\section*{Critical diagonal correlation of the square Ising lattice and $\eta=1/4$}

\subsection*{Premises}

I place spins $\sigma_{m,n}=\pm1$ on a square lattice of unit spacing, in zero field, with the energy
\begin{equation}
E=-\sum_{m,n}\left(J_1\,\sigma_{m,n}\sigma_{m+1,n}+J_2\,\sigma_{m,n}\sigma_{m,n+1}\right),\qquad J_1,J_2>0,
\end{equation}
and I weight each configuration by $e^{-E/k_BT}$. I write $K_1=J_1/k_BT$, $K_2=J_2/k_BT$ and $\kappa=\sinh 2K_1\,\sinh 2K_2$. The quantity I want is the diagonal correlation
\begin{equation}
C_N=\langle\sigma_{0,0}\,\sigma_{N,N}\rangle,\qquad C_0=1,
\end{equation}
on a periodic lattice whose two sides tend to infinity together at fixed $N$. Reversing all spins leaves $E$ unchanged, so $\langle\sigma_{m,n}\rangle=0$ and $C_N$ is also the connected correlation. I define the exponent $\eta$ by a critical decay proportional to $r^{-(d-2+\eta)}$ at large distance $r$. Here $d=2$, and along the diagonal $r=\sqrt2\,N$.

I take two theorems about this model as premises. The first is Onsager's condition for the critical temperature, $\kappa=1$. The second is the Toeplitz representation given by the dimer (Pfaffian) solution: for $N\ge1$,
\begin{equation}\label{eq:toeplitz}
C_N=\det\left[a_{j-k}\right]_{j,k=0}^{N-1},\qquad
a_n=\frac1{2\pi}\int_0^{2\pi}e^{-in\theta}\varphi(\theta)\,d\theta,\qquad
\varphi(\theta)=\frac{\kappa-e^{-i\theta}}{\left|\kappa-e^{-i\theta}\right|}.
\end{equation}
I check its sign and normalisation at high temperature. For small $\kappa$ I have $\varphi=(\kappa-e^{-i\theta})(1+\kappa\cos\theta)+O(\kappa^2)$, so $C_1=a_0=\kappa/2+O(\kappa^2)$. To lowest order this is $2K_1K_2$, the weight of the two paths of two bonds that join $(0,0)$ to $(1,1)$ in the expansion of the Boltzmann factor.

From analysis I use Wallis's product,
\begin{equation}\label{eq:wallis}
\prod_{l=1}^{\infty}\left(1-\frac1{4l^2}\right)=\frac2\pi,
\end{equation}
and the Glaisher--Kinkelin expansion for large $n$,
\begin{equation}\label{eq:glaisher}
S(n)\equiv\sum_{l=1}^{n}l\ln l=\left(\frac{n^2}2+\frac n2+\frac1{12}\right)\ln n-\frac{n^2}4+c+O(n^{-2}),\qquad c=\frac1{12}-\zeta'(-1),
\end{equation}
where $\zeta'$ is the derivative of the Riemann zeta function.

\subsection*{The matrix at the critical point}

From here on I set $\kappa=1$. The numerator of $\varphi$ factorises as
\begin{equation}
1-e^{-i\theta}=2i\sin(\theta/2)\,e^{-i\theta/2}.
\end{equation}
The sine is positive for $0<\theta<2\pi$, so the modulus is $2\sin(\theta/2)$ and $\varphi(\theta)=ie^{-i\theta/2}$ on this interval. The two end points, where $\varphi$ is undefined, do not affect the integral. Since $e^{-2\pi i(n+1/2)}=-1$ for integer $n$, I find
\begin{equation}\label{eq:an}
a_n=\frac{i}{2\pi}\int_0^{2\pi}e^{-i(n+1/2)\theta}\,d\theta
=\frac{i}{2\pi}\,\frac{-2}{-i\left(n+\frac12\right)}
=\frac{1}{\pi\left(n+\frac12\right)}.
\end{equation}
Taking a factor $1/\pi$ out of each row leaves a determinant of Cauchy form:
\begin{equation}\label{eq:cauchy}
C_N=\pi^{-N}M_N,\qquad
M_N=\det\left[\frac1{x_j-y_k}\right]_{j,k=0}^{N-1},\qquad
x_j=j+\tfrac12,\quad y_k=k.
\end{equation}
Every difference $x_j-y_k$ is half an odd integer, so no denominator vanishes.

\subsection*{Evaluating the determinant}

I reduce $M_{N+1}$ to $M_N$ by one step of elimination. From each row $j<N$ I subtract the last row, $j=N$, multiplied by $(x_N-y_N)/(x_j-y_N)$, which leaves the determinant unchanged. The new entries of these rows are
\begin{equation}\label{eq:elim}
\frac1{x_j-y_k}-\frac{x_N-y_N}{(x_j-y_N)(x_N-y_k)}
=\frac{x_N-x_j}{x_j-y_N}\cdot\frac1{x_j-y_k}\cdot\frac{y_k-y_N}{x_N-y_k},
\end{equation}
where I have used the identity
\begin{equation}
(x_j-y_N)(x_N-y_k)-(x_j-y_k)(x_N-y_N)=(x_N-x_j)(y_k-y_N).
\end{equation}
The right side of \eqref{eq:elim} vanishes at $k=N$, so the last column is now zero apart from its corner entry $1/(x_N-y_N)$. I expand along that column. In the remaining block, each entry is the original Cauchy entry times a factor belonging to its row and a factor belonging to its column. Pulling these factors out gives
\begin{equation}
M_{N+1}=\frac{M_N}{x_N-y_N}\prod_{j=0}^{N-1}\frac{(x_N-x_j)(y_j-y_N)}{(x_j-y_N)(x_N-y_j)}.
\end{equation}
Now I insert the values from \eqref{eq:cauchy} and put $l=N-j$, which runs from $1$ to $N$. The corner entry equals $2$. The numerator of each factor is $-l^2$, and its denominator is $(\frac12-l)(l+\frac12)=-(l^2-\frac14)$. Therefore
\begin{equation}\label{eq:ratio}
\frac{C_{N+1}}{C_N}=\frac2\pi\prod_{l=1}^{N}\left(1-\frac1{4l^2}\right)^{-1}.
\end{equation}
With an empty product read as $1$, this also holds for $N=0$, because $C_1=a_0=2/\pi$.

To obtain $C_N$ I multiply the ratios $C_{m+1}/C_m$ for $m=0,\dots,N-1$. The factor with a given $l$ occurs for $m=l,\dots,N-1$, that is, $N-l$ times. The critical diagonal correlation is thus
\begin{equation}\label{eq:product}
C_N=\left(\frac2\pi\right)^{N}\prod_{l=1}^{N-1}\left(1-\frac1{4l^2}\right)^{l-N}.
\end{equation}

\subsection*{The power law}

To find the behaviour at large $N$ I take logarithms and define
\begin{equation}\label{eq:u}
u_l=-\ln\left(1-\frac1{4l^2}\right)=\sum_{p=1}^{\infty}\frac1{p\,4^p\,l^{2p}}>0.
\end{equation}
By \eqref{eq:wallis} the sum of all the $u_l$ is $\ln(\pi/2)$, so \eqref{eq:ratio} becomes
\begin{equation}
\ln\frac{C_{m+1}}{C_m}=-\sum_{l=1}^{\infty}u_l+\sum_{l=1}^{m}u_l=-\sum_{l>m}u_l.
\end{equation}
This is negative and tends to zero, so $C_N$ decreases, but more slowly than any decaying exponential. When I sum over $m=0,\dots,N-1$, the term $u_l$ appears $\min(l,N)$ times. Hence
\begin{equation}\label{eq:split}
\ln C_N=-P_N-Q_N,\qquad P_N=\sum_{l=1}^{N}l\,u_l,\qquad Q_N=N\sum_{l>N}u_l.
\end{equation}

With $t=1/(4l^2)\le1/4$, the terms $p\ge2$ of \eqref{eq:u} add up to less than $t^2/[2(1-t)]\le2t^2/3$, which gives
\begin{equation}\label{eq:ubound}
0<u_l-\frac1{4l^2}<\frac1{24\,l^4}.
\end{equation}
Comparison with integrals shows that $\sum_{l>N}l^{-2}$ lies between $1/(N+1)$ and $1/N$, and that $\sum_{l>N}l^{-4}<1/(3N^3)$. It follows that
\begin{equation}\label{eq:Q}
Q_N=\frac14+O(N^{-1}).
\end{equation}
By \eqref{eq:ubound} again, $P_N$ is one quarter of the harmonic sum $\sum_{l=1}^N1/l$ plus a partial sum of a convergent series. The harmonic sum differs from $\ln N$ by a convergent sequence, so $\ln C_N+\frac14\ln N$ has a finite limit, which I call $\ln A$.

\subsection*{The amplitude}

I find $A$ by expressing $P_N$ through the sum $S$ of \eqref{eq:glaisher}. Writing $u_l=2\ln(2l)-\ln(2l-1)-\ln(2l+1)$, I collect the logarithms of the odd numbers. For $l\le N$, the logarithm $\ln(2l-1)$ is subtracted with total weight $l+(l-1)=2l-1$, while $\ln(2N+1)$ is subtracted with weight $N$. So
\begin{equation}
P_N=\sum_{l=1}^{N}2l\ln(2l)-\sum_{l=1}^{N}(2l-1)\ln(2l-1)-N\ln(2N+1).
\end{equation}
The first sum equals $2S(N)+N(N+1)\ln2$, and the two sums added together equal $S(2N)$. Eliminating the second sum, I get
\begin{equation}\label{eq:PS}
P_N=4S(N)-S(2N)+2N(N+1)\ln2-N\ln(2N+1).
\end{equation}
When I insert \eqref{eq:glaisher}, the terms $2N^2\ln N$ and $-N^2$ cancel between $4S(N)$ and $S(2N)$, leaving
\begin{equation}
4S(N)-S(2N)=\left(N+\frac14\right)\ln N-\left(2N^2+N+\frac1{12}\right)\ln2+3c+O(N^{-2}).
\end{equation}
In \eqref{eq:PS} I also split $\ln(2N+1)$ into $\ln N+\ln2+\ln[1+1/(2N)]$. The terms in $N\ln N$, $N^2\ln2$ and $N\ln2$ then cancel, and
\begin{equation}
P_N=\frac14\ln N-\frac1{12}\ln2+3c-N\ln\left(1+\frac1{2N}\right)+O(N^{-2}).
\end{equation}
The product $N\ln[1+1/(2N)]$ tends to $1/2$. Together with \eqref{eq:split} and \eqref{eq:Q}, this gives
\begin{equation}
\ln A=\frac1{12}\ln2-3c+\frac12-\frac14=\frac1{12}\ln2+3\zeta'(-1).
\end{equation}
With $\zeta'(-1)=-0.16542$, my result for $N\to\infty$ is
\begin{equation}\label{eq:asym}
C_N\sim A\,N^{-1/4},\qquad A=2^{1/12}e^{3\zeta'(-1)}=0.6450.
\end{equation}
In terms of the distance this reads $C_N\sim2^{1/8}A\,r^{-1/4}$, and comparison with $r^{-(d-2+\eta)}$ at $d=2$ yields
\begin{equation}
\eta=\frac14.
\end{equation}
Equations \eqref{eq:product} and \eqref{eq:asym} hold along the diagonal of the infinite nearest-neighbour ferromagnet, in zero field and at $\kappa=1$. The couplings enter \eqref{eq:toeplitz} through $\kappa$, so these results are the same for every ratio $J_1/J_2$.

\subsection*{Bounds at finite distance}

To compare \eqref{eq:asym} with small $N$, I bound the remainder $f_N=\ln(C_NN^{1/4}/A)$, which tends to zero. I write $\Delta^2f_N=f_{N+1}-2f_N+f_{N-1}$ and take $N\ge2$. Equation \eqref{eq:ratio} gives $\Delta^2\ln C_N=u_N$, while $\Delta^2\ln N=\ln(1-N^{-2})$. On expanding both logarithms I find that the terms in $N^{-2}$ cancel:
\begin{equation}\label{eq:second}
\Delta^2f_N=u_N+\frac14\ln\left(1-\frac1{N^2}\right)=-\sum_{p=2}^{\infty}\frac1p\left(\frac14-\frac1{4^p}\right)N^{-2p}<0.
\end{equation}
The first differences $f_{N+1}-f_N$ therefore decrease, and since they tend to zero they are positive. Thus $f_N$ rises to its limit, and $f_N<0$ for all $N\ge1$.

For a lower bound I take $g_N=f_N+1/(64N^2)$, with the coefficient chosen to cancel the term $p=2$ of \eqref{eq:second}. The binomial series gives $\Delta^2N^{-2}=\sum_{p\ge2}2(2p-1)N^{-2p}$, so
\begin{equation}
\Delta^2g_N=\sum_{p=2}^{\infty}\left[\frac{2p-1}{32}-\frac1p\left(\frac14-\frac1{4^p}\right)\right]N^{-2p}.
\end{equation}
The bracket vanishes at $p=2$. For $p\ge3$ it is positive, because its first term is at least $5/32$ and the subtracted term is less than $1/12$. Since $g_N$ also tends to zero, the same argument with the signs reversed gives $g_N>0$. Hence, for every $N\ge1$,
\begin{equation}\label{eq:bounds}
A\,N^{-1/4}\,e^{-1/(64N^2)}<C_N<A\,N^{-1/4}.
\end{equation}

I compare the exact correlation \eqref{eq:product} at $\kappa=1$ with these two bounds in the figure, dividing all three by the power law $AN^{-1/4}$, for $N=1$ to $8$. The exact values rise towards $1$ from below, and from $N=2$ on they lie only just above the lower bound, so the factor $e^{-1/(64N^2)}$ accounts for nearly all of the departure from the power law.

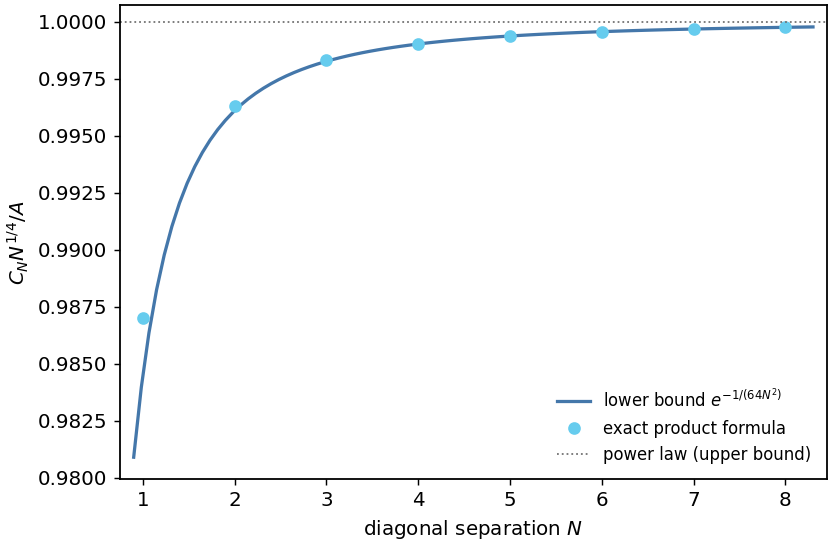

\subsection*{Numerical illustration: $N=1$ and $N=2$}

From \eqref{eq:an} I have $a_0=2/\pi$, $a_1=2/(3\pi)$ and $a_{-1}=-2/\pi$. The two smallest determinants are
\begin{equation}
C_1=a_0=\frac2\pi=0.63662,\qquad
C_2=a_0^2-a_1a_{-1}=\frac4{\pi^2}+\frac4{3\pi^2}=\frac{16}{3\pi^2}=0.54038.
\end{equation}
The product formula \eqref{eq:product} gives the same values, $2/\pi$ and $(2/\pi)^2(3/4)^{-1}$. Both lie within the bounds \eqref{eq:bounds}, which read
\begin{equation}
0.63500<C_1<0.64500,\qquad 0.54027<C_2<0.54238.
\end{equation}
The power law $AN^{-1/4}$ exceeds the correlation by 1.3\,\% at $N=1$ and by 0.37\,\% at $N=2$. The logarithmic slope between these two points defines an effective exponent
\begin{equation}
\eta_{\mathrm{eff}}=-\frac{\ln(C_2/C_1)}{\ln2}=\frac{\ln(3\pi/8)}{\ln2}=0.236.
\end{equation}
Because $f_N$ increases, this lies below $\eta=1/4$, by the amount $(f_2-f_1)/\ln2=0.014$.